# The fluorescence comb under bichromatic driving: the correction for finite $\Gamma/\delta$

A two-level atom driven by two equally strong fields at $\omega_0\pm\delta$ emits a comb of lines at $\omega_0+n\delta$, with $n$ an integer. When $\delta$ is much larger than the decay rate $\Gamma$, the broadened sidebands are symmetric Lorentzians whose areas and widths follow from Bessel functions. This tutorial locates the step at which $\delta\gg\Gamma$ is used and carries the calculation beyond it. The first correction, of order $\Gamma/\delta$, skews the sidebands and moves their maxima. The decay rates of the sidebands change at second order, and the comb frequencies do not change.

## 1. Model and conventions

All frequencies are angular, and all widths are half widths at half maximum. The atom has a ground state $|g\rangle$ and an excited state $|e\rangle$, separated by $\hbar\omega_0$. With $\sigma_+=|e\rangle\langle g|$ and its adjoint $\sigma_-$, the Pauli operators are $\sigma_x=\sigma_++\sigma_-$, $\sigma_y=-i(\sigma_+-\sigma_-)$ and $\sigma_z=|e\rangle\langle e|-|g\rangle\langle g|$.

Four premises hold throughout:

- The excited state decays to the ground state at the constant rate $\Gamma$, and there is no other damping.
- The rotating-wave approximation applies: terms of the coupling that oscillate near $2\omega_0$ are dropped.
- The two fields are placed symmetrically about $\omega_0$ and have the same Rabi frequency $\Omega$. This measure of field amplitude is defined so that one resonant field alone would give the Hamiltonian $\hbar\Omega\sigma_x/2$.
- The atom has reached its periodic steady state.

The two fields add to a wave at $\omega_0$ with an envelope proportional to $\cos\delta t$, which is full amplitude modulation with the carrier suppressed. In the frame rotating at $\omega_0$ the Hamiltonian is $H=\hbar\Omega\cos(\delta t)\,\sigma_x$.

We use a dimensionless time, drive strength and decay rate:

$$s=\delta t,\qquad \beta=\frac{2\Omega}{\delta},\qquad \epsilon=\frac{\Gamma}{\delta}.$$

A prime means $d/ds$, and an overbar means the average over one period of $s$. The expectation values $u,v,w$ of $\sigma_x,\sigma_y,\sigma_z$ describe the two quadratures of the atomic dipole and the population inversion. They obey the optical Bloch equations

$$u'=-\frac{\epsilon}{2}u,\qquad v'=-\frac{\epsilon}{2}v-\beta w\cos s,\qquad w'=\beta v\cos s-\epsilon(w+1).\tag{1}$$

The component $u$ is undriven and vanishes in the steady state. What remains is a linear system for $(v,w)$ with periodic coefficients. The assumption under study is $\epsilon\ll1$ at fixed $\beta$.

## 2. From the Bloch equations to the spectrum

The spectrum at the offset $\nu=\omega-\omega_0$ is the transform of the time-averaged dipole correlation:

$$G(\tau)=\overline{\langle\sigma_+(t)\,\sigma_-(t+\tau)\rangle},\qquad F(\nu)=\frac1\pi\,\mathrm{Re}\int_0^\infty G(\tau)\,e^{i\nu\tau}\,d\tau.\tag{2}$$

Its total area is $G(0)$, the mean excited population $(1+\bar w)/2$. The mean dipole $\langle\sigma_+\rangle=iv/2$ contributes $\overline{v(t)v(t+\tau)}/4$ to $G$. This part does not decay and gives sharp *elastic* lines. The fluctuations $\tilde\sigma=\sigma-\langle\sigma\rangle$ give the broadened *inelastic* lines.

For damping without memory, the quantum regression theorem states that correlations of the fluctuations evolve in $\tau$ by Eq. (1) with its constant term removed. Define $a$ and $b$ by

$$\langle\tilde\sigma_+(t)\tilde\sigma_y(t+\tau)\rangle=\frac{ia}{2},\qquad \langle\tilde\sigma_+(t)\tilde\sigma_z(t+\tau)\rangle=\frac{ib}{2}.$$

The pair $(a,b)$ then evolves like a free transient of $(v,w)$. The products $\sigma_+\sigma_y=i(1+\sigma_z)/2$ and $\sigma_+\sigma_z=-\sigma_+$ fix its starting values:

$$a=1+w-v^2,\qquad b=-v(1+w)\qquad\text{at }\tau=0.\tag{3}$$

The correlation with $\tilde\sigma_x$ starts at $(1+w)/2$ and decays at the rate $\Gamma/2$. Since $\sigma_-=(\sigma_x-i\sigma_y)/2$, the inelastic part of $G$ is

$$G_{\rm in}(\tau)=c_{\rm c}\,e^{-\Gamma\tau/2}+\frac{\overline{a(\tau)}}{4},\qquad c_{\rm c}=\frac{1+\bar w}{4}.\tag{4}$$

The first term is a central line of half width $\Gamma/2$ and area $c_{\rm c}$, at any $\epsilon$.

## 3. The comb does not need the assumption

Advancing $s$ by $\pi$ reverses the sign of $\cos s$. In Eq. (1) this is equivalent to reversing the relative sign of $v$ and $w$. The steady state therefore has odd harmonics in $v$ and even harmonics in $w$, so the elastic lines lie at odd $n$.

The same symmetry orders the transients. Let $U$ be the real $2\times2$ matrix that propagates a transient from $s=0$ to $s=\pi$, and let $Z=\mathrm{diag}(1,-1)$. The second half period is propagated by $ZUZ$, and the whole period by $(ZU)^2$. The coefficient matrix has the trace $-3\epsilon/2$, so Liouville's formula gives

$$\det(ZU)=-e^{-3\pi\epsilon/2}.$$

A real $2\times2$ matrix with a negative determinant has two real eigenvalues of opposite sign. Write them as $e^{-\pi\gamma_{\rm e}/\delta}$ and $-e^{-\pi\gamma_{\rm o}/\delta}$, which defines two real decay rates. Their product gives

$$\gamma_{\rm e}+\gamma_{\rm o}=\frac{3\Gamma}{2}.\tag{5}$$

Each eigenvector starts a mode, which is a periodic vector multiplied by $e^{-\gamma_jt}$, with $j={\rm e}$ or ${\rm o}$. Call the $v$ component of that vector $p_j(s)$. By the signs of the eigenvalues, $p_{\rm e}$ repeats after half a period and consists of even harmonics, while $p_{\rm o}$ changes sign and consists of odd harmonics.

Now expand the starting vector (3) in the two periodic vectors, with coefficients $q_{\rm e}(s)$ and $q_{\rm o}(s)$. Then

$$a(\tau)=\sum_j p_j(s+\delta\tau)\,q_j(s)\,e^{-\gamma_j\tau}.$$

With Fourier coefficients defined by $\hat f(n)=\overline{f\,e^{ins}}$, the average over $s$ yields

$$G_{\rm in}=c_{\rm c}\,e^{-\Gamma\tau/2}+\sum_n c_n\,e^{-(\gamma_n+in\delta)\tau},\qquad c_n=\tfrac14\,\hat p_j(n)\,\hat q_j(n)^*.\tag{6}$$

Here $j={\rm e}$ and $\gamma_n=\gamma_{\rm e}$ for even $n$, and $j={\rm o}$ and $\gamma_n=\gamma_{\rm o}$ for odd $n$. Because $p_j$ and $q_j$ are real, $c_{-n}=c_n^*$, and the spectrum as a whole is symmetric about $\omega_0$.

The comb frequencies $n\delta$, their independence of $\Omega$ and the alternation between two decay rates thus hold for any $\epsilon$. The assumption is needed for the values of $\gamma_n$ and $c_n$.

## 4. Where the assumption enters

Without decay, the drive rotates $(v,w)$ through the angle $\theta=\beta\sin s$. We remove this rotation by setting

$$v=V\cos\theta-W\sin\theta,\qquad w=V\sin\theta+W\cos\theta.$$

Equation (1) becomes

$$\begin{aligned}V'&=-\epsilon\left[\frac{3-\cos2\theta}{4}\,V+\frac{\sin2\theta}{4}\,W+\sin\theta\right],\\ W'&=-\epsilon\left[\frac{\sin2\theta}{4}\,V+\frac{3+\cos2\theta}{4}\,W+\cos\theta\right].\end{aligned}\tag{7}$$

In the same frame the starting vector (3) has the components

$$A=\cos\theta+W-vV,\qquad B=-\sin\theta-V-vW.\tag{8}$$

Both derivatives in Eq. (7) are proportional to $\epsilon$. For $\epsilon\ll1$, therefore, $V$ and $W$ change little during one period, and **the coefficients in Eq. (7) can be replaced by their period averages. This is the step that uses $\delta\gg\Gamma$.**

The Jacobi–Anger expansion $e^{i\beta\sin s}=\sum_nJ_n(\beta)e^{ins}$, with $J_n$ the Bessel functions of the first kind, gives $\overline{\cos m\theta}=J_0(m\beta)$ and $\overline{\sin m\theta}=0$. The averaged equations decouple. The transient of $V$ has $p_{\rm e}=\cos\theta$ and is the even mode. The transient of $W$ has $p_{\rm o}=-\sin\theta$ and is the odd mode. Their rates are

$$\gamma_{\rm e}^{(0)}=\frac{3\Gamma}{4}-\frac{\Gamma}{4}J_0\!\left(\frac{4\Omega}{\delta}\right),\qquad \gamma_{\rm o}^{(0)}=\frac{3\Gamma}{4}+\frac{\Gamma}{4}J_0\!\left(\frac{4\Omega}{\delta}\right).\tag{9}$$

The steady state is $V=0$ and $W=W_0$, with

$$W_0=-\frac{4J_0(\beta)}{3+J_0(2\beta)}.$$

Equation (8) then gives $q_{\rm e}=A_0=\cos\theta+W_0$ and $q_{\rm o}=B_0=-(1-W_0^2)\sin\theta$. The Fourier coefficients of $\cos\theta$ are $J_n(\beta)$ for even $n$, and those of $\sin\theta$ are $iJ_n(\beta)$ for odd $n$. Inserting them in Eq. (6) and in the elastic term gives the areas below. From here on, a Bessel function without an argument is taken at $\beta$.

| Component | Half width | Area |
|---|---|---|
| Central | $\Gamma/2$ | $c_{\rm c}^{(0)}=(1+W_0J_0)/4$ |
| $n=0$ | $\gamma_{\rm e}^{(0)}$ | $c_0^{(0)}=J_0(J_0+W_0)/4$ |
| Even $n\ne0$ | $\gamma_{\rm e}^{(0)}$ | $c_n^{(0)}=J_n^2/4$ |
| Odd $n$, inelastic | $\gamma_{\rm o}^{(0)}$ | $c_n^{(0)}=(1-W_0^2)J_n^2/4$ |
| Odd $n$, elastic | $0$ | $W_0^2J_n^2/4$ |

Since $\sum_nJ_n^2=1$, the areas add up to $(1+W_0J_0)/2$, the mean excited population. Every $c_n^{(0)}$ is real, so every broadened sideband is a symmetric Lorentzian.

## 5. The first correction: skewed lines

### The ripple that averaging discards

The oscillating parts of the coefficients in Eq. (7) put a ripple of order $\epsilon$ on $V$ and $W$. To describe it we need the zero-mean integrals of $\sin m\theta$ and of $\cos m\theta-J_0(m\beta)$, for $m=1,2$:

$$S_m=-2\sum_{k=1,3,\dots}\frac{J_k(m\beta)}{k}\cos ks,\qquad C_m=2\sum_{k=2,4,\dots}\frac{J_k(m\beta)}{k}\sin ks.\tag{10}$$

The functions $S_m$ are even in $s$, and the $C_m$ are odd.

Write the steady state as $V=\epsilon V_1$ and $W=W_0+\epsilon W_1$. Inserting the zeroth-order values on the right of Eq. (7) and integrating once gives

$$V_1=-S_1-\frac{W_0}{4}S_2,\qquad W_1=-C_1-\frac{W_0}{4}C_2.\tag{11}$$

No constant appears in $V_1$, because $V$ consists of odd harmonics. At the next order, the average of the $W$ equation requires $(3+\cos2\theta)W_1+V_1\sin2\theta$ to have zero mean. With Eq. (11) this expression is odd in $s$, so no constant appears in $W_1$ either.

Equation (8) now becomes $A=A_0+\epsilon A_1$ and $B=B_0+\epsilon B_1$, where

$$A_1=W_1+W_0V_1\sin\theta,\qquad B_1=-V_1(1+W_0\cos\theta)+2W_0W_1\sin\theta.$$

The modes acquire a ripple too. The same integration, applied to Eq. (7) without its source terms, gives their periodic parts in the $(V,W)$ frame as the columns of

$$P=\begin{pmatrix}1&0\\0&1\end{pmatrix}+\frac{\epsilon}{4}\begin{pmatrix}C_2&-S_2\\-S_2&-C_2\end{pmatrix}.$$

The diagonal entries are normalised to unit mean. The off-diagonal entries consist of odd harmonics and have zero mean. Rotating each column back to $v$ gives the coefficients of $\epsilon$ in $p_{\rm e}$ and $p_{\rm o}$:

$$p_{\rm e1}=\frac{C_2\cos\theta+S_2\sin\theta}{4},\qquad p_{\rm o1}=\frac{C_2\sin\theta-S_2\cos\theta}{4}.\tag{12}$$

Applying $P^{-1}$ to $(A,B)$ gives those in $q_{\rm e}$ and $q_{\rm o}$:

$$q_{\rm e1}=A_1-\frac{C_2A_0-S_2B_0}{4},\qquad q_{\rm o1}=B_1+\frac{S_2A_0+C_2B_0}{4}.\tag{13}$$

### The weights become complex

Each of these four corrections has the opposite parity in $s$ to the function it corrects. The functions $p_{\rm e1}$ and $q_{\rm e1}$ are odd, while $\cos\theta$ and $A_0$ are even. The functions $p_{\rm o1}$ and $q_{\rm o1}$ are even, while $\sin\theta$ and $B_0$ are odd.

A real even function has real Fourier coefficients, and a real odd function has imaginary ones. The first-order change of $c_n$ is therefore a change of phase. For $n\ne0$ and $c_n^{(0)}\ne0$, Eq. (6) gives $c_n=c_n^{(0)}(1+i\epsilon\kappa_n)$ to first order, with

$$\kappa_n=\begin{cases}\dfrac{1}{J_n}\,\overline{\left(p_{\rm e1}-q_{\rm e1}\right)\sin ns},& n\text{ even},\\[2ex] \dfrac{1}{J_n}\,\overline{\left(p_{\rm o1}-\dfrac{q_{\rm o1}}{1-W_0^2}\right)\cos ns},& n\text{ odd}.\end{cases}\tag{14}$$

The coefficient $\kappa_n$ is a function of $\beta$ and satisfies $\kappa_{-n}=-\kappa_n$. The expansion for a given line requires $|\epsilon\kappa_n|\ll1$ as well as $\epsilon\ll1$.

The areas $\mathrm{Re}\,c_n$ have no first-order change. Neither do the central and elastic areas, because the first-order parts of $v$ and $w$ also have the opposite parity to their zeroth-order parts.

### What the phase does to a line

Write $c_n=|c_n|e^{i\phi_n}$, so that $\phi_n=\epsilon\kappa_n$ to first order, and let $\Delta=\nu-n\delta$. By Eq. (2), term $n$ of Eq. (6) contributes

$$F_n=\frac{|c_n|}{\pi}\,\frac{\gamma_n\cos\phi_n-\Delta\sin\phi_n}{\gamma_n^2+\Delta^2}.\tag{15}$$

The term proportional to $\Delta$ raises one flank and lowers the other. The difference between the heights at $\Delta=-\gamma_n$ and $\Delta=+\gamma_n$, divided by their sum, is $\tan\phi_n$. The phase thus measures the asymmetry of the line directly.

Setting $dF_n/d\Delta=0$ puts the maximum at $\Delta=-\gamma_n\tan(\phi_n/2)$. To first order the maximum lies at

$$\boxed{\;\nu_n^{\max}=n\delta-\frac{\kappa_n(\beta)}{2}\,\frac{\Gamma}{\delta}\,\gamma_n^{(0)}\;}\tag{16}$$

In units of $\Gamma$, the other lines lie at distances of order $1/\epsilon$. The slopes of their tails there are of order $\epsilon^3$, so they leave Eq. (16) unchanged at this order.

The displacement of a maximum contains $\Omega$ through $\beta$, although the comb frequency $n\delta$ does not. At odd $n$, the sharp elastic line stays at $n\delta$ while the maximum of the broad line beneath it moves away.

## 6. The decay rates change at second order

For the even mode, define the ratio $r=W/V$, which is periodic. Equation (7) without its source terms gives

$$r'=-\frac{\epsilon}{4}\left[(1-r^2)\sin2\theta+2r\cos2\theta\right].$$

The decay rate follows from the period average of $V'/V$:

$$\gamma_{\rm e}=\gamma_{\rm e}^{(0)}+\frac{\Gamma}{4}\,\overline{r\sin2\theta}.$$

Expanding $r=\epsilon r_1+\epsilon^2r_2+\dots$ gives $r_1=-S_2/4$ and $r_2'=S_2\cos2\theta/8$. Since $\sin2\theta=S_2'$, the first-order term of the rate is proportional to $\overline{S_2S_2'}$. This is the average of the derivative of a periodic function, and it vanishes.

For the second-order term, integration by parts gives $\overline{r_2S_2'}=-\overline{S_2r_2'}$. With Eq. (5) supplying the odd rate, the decay rates through second order are

$$\gamma_{\rm e}=\gamma_{\rm e}^{(0)}-\frac{\Gamma\epsilon^2}{32}D,\qquad \gamma_{\rm o}=\gamma_{\rm o}^{(0)}+\frac{\Gamma\epsilon^2}{32}D,\qquad D=\overline{S_2^2\cos2\theta}.\tag{17}$$

## 7. A sum rule that checks the skew

The slope of $G_{\rm in}$ at $\tau=0$ can be found without any expansion. Equations (1), (3) and (4) give

$$\frac{4}{\delta}\frac{dG_{\rm in}}{d\tau}\bigg|_{0}=\overline{-\epsilon(1+w)+\frac{\epsilon}{2}v^2+\beta v(1+w)\cos s}=\overline{\left(w-\frac{v^2}{2}\right)'}=0.$$

Taking the same slope from Eq. (6) shows that

$$\frac{\Gamma}{2}c_{\rm c}+\sum_n\gamma_n\,\mathrm{Re}\,c_n=\delta\sum_n n\,\mathrm{Im}\,c_n.$$

At leading order this becomes

$$\Lambda\equiv\frac{c_{\rm c}^{(0)}}{2}+\sum_n\frac{\gamma_n^{(0)}}{\Gamma}\,c_n^{(0)}=\sum_{n\ne0}n\,\kappa_n\,c_n^{(0)}.\tag{18}$$

The left side contains the widths and areas of Section 4, and the right side contains the phases of Section 5, so each checks the other.

The rule also has a meaning in the spectrum. Far outside the comb, the symmetric Lorentzians add up to a wing $\Gamma\Lambda/(\pi\nu^2)$. The antisymmetric terms of Eq. (15), taken in pairs $\pm n$, add up to the negative of this. The skew therefore removes the $1/\nu^2$ wing that the averaged theory predicts.

## 8. Size of the correction in a model barium beam

The model system is a beam of barium atoms driven on the line at 554 nm, so that $\omega_0/2\pi$ is 541 THz. The atoms are treated as two-level systems under the premises of Section 1. They cross a uniform light field at right angles, and their Doppler shift is taken as zero.

We assume a decay rate $\Gamma/2\pi$ of 20 MHz, a modulation frequency $\delta/2\pi$ of 200 MHz and a Rabi frequency $\Omega/2\pi$ of 300 MHz for each field. The results below belong to this model.

These values give $\epsilon$ = 0.10, $\beta$ = 3.0 and $W_0$ = 0.330. By Eq. (9), the leading-order half widths divided by $2\pi$ are 14.2 MHz for even $n$ and 15.8 MHz for odd $n$. The central component has 10 MHz.

The table lists the first four upper sidebands. The column marked "direct" comes from expanding the steady state and the modes of Eq. (1) in harmonics up to the tenth and solving the resulting linear equations, with no expansion in $\epsilon$.

| $n$ | Area $c_n^{(0)}$ | $\kappa_n$ | Phase $\epsilon\kappa_n$ (rad) | Phase, direct (rad) | $(\nu_n^{\max}-n\delta)/2\pi$ from Eq. (16) (MHz) |
|---|---|---|---|---|---|
| 1 | 0.0256 | 1.37 | 0.137 | 0.137 | −1.08 |
| 2 | 0.0591 | 0.650 | 0.0650 | 0.0652 | −0.463 |
| 3 | 0.0213 | 0.364 | 0.0364 | 0.0363 | −0.286 |
| 4 | 0.00436 | 0.190 | 0.0190 | 0.0189 | −0.135 |

The sum rule (18) is met: its left side is 0.2759, and its right side, summed over $|n|\le8$, is 0.2759.

**Positions.** All four phases are positive, so these maxima move toward $\omega_0$, as do their mirror images at negative $n$. The first sideband moves most. Its displacement is 6.9 percent of its half width and 0.54 percent of the comb spacing.

**Shapes.** By Eq. (15), the first sideband is higher at $\Delta=-\gamma_{\rm o}$, inside its comb frequency, than at $\Delta=+\gamma_{\rm o}$, outside it. With the first-order phase, the ratio of the two heights is 1.32, where the averaged theory gives 1.

The skew shows mainly on the flanks, where the antisymmetric term of Eq. (15) is largest, while the maximum moves by only 1.08 MHz. The plot compares $F_1$ for the phase $\phi_1=\epsilon\kappa_1$ with the Lorentzian of the averaged theory, at $\epsilon$ = 0.10 and $\beta$ = 3.0. All curves use $|c_1|=c_1^{(0)}$ and the half width $\gamma_{\rm o}^{(0)}$, and are divided by the peak height of the Lorentzian.

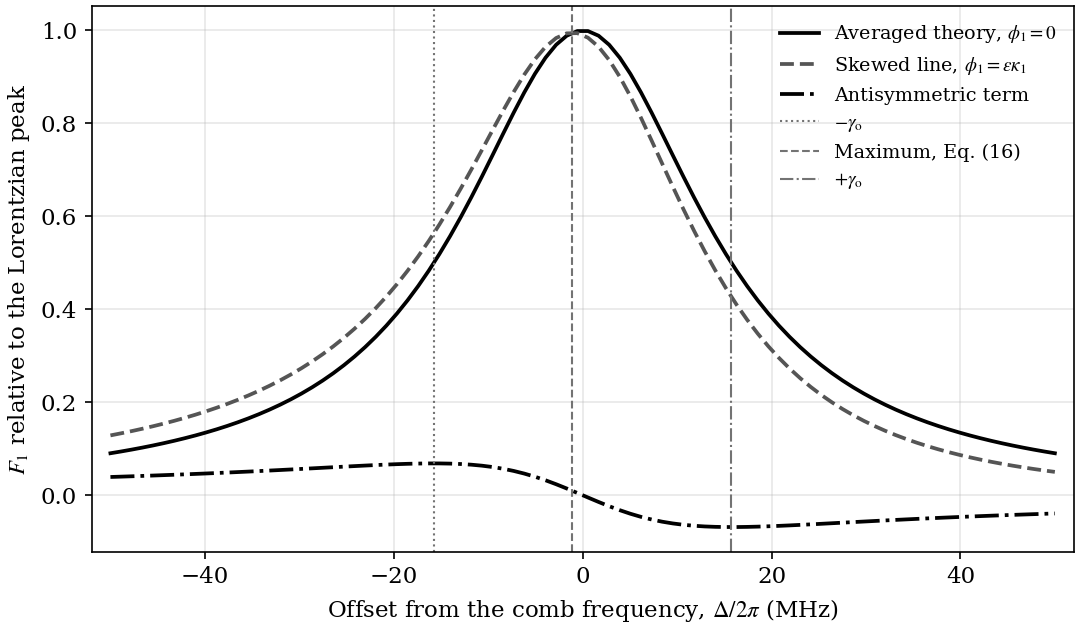

**Decay rates.** The average in Eq. (17) is $D$ = −0.0728. It is negative, so $\gamma_{\rm e}$ rises and $\gamma_{\rm o}$ falls by the same amount. The change in $\gamma_{\rm e}/2\pi$ is 455 Hz from Eq. (17) and 455 Hz from the direct solution. The displacement of the first sideband's maximum is more than a thousand times the change in its decay rate.

At fixed $\beta$ and $\Gamma$, the displacement falls as $1/\delta$ and the change in width as $1/\delta^2$. To keep the displacement of the first sideband below a fraction $\eta$ of its half width, Eq. (16) requires

$$\delta>\frac{|\kappa_1|\,\Gamma}{2\eta}.$$

For $\eta$ = 0.01, the model needs a modulation frequency $\delta/2\pi$ above 1.37 GHz. At that limit, keeping $\beta$ unchanged takes a Rabi frequency $\Omega/2\pi$ of 2.06 GHz for each field.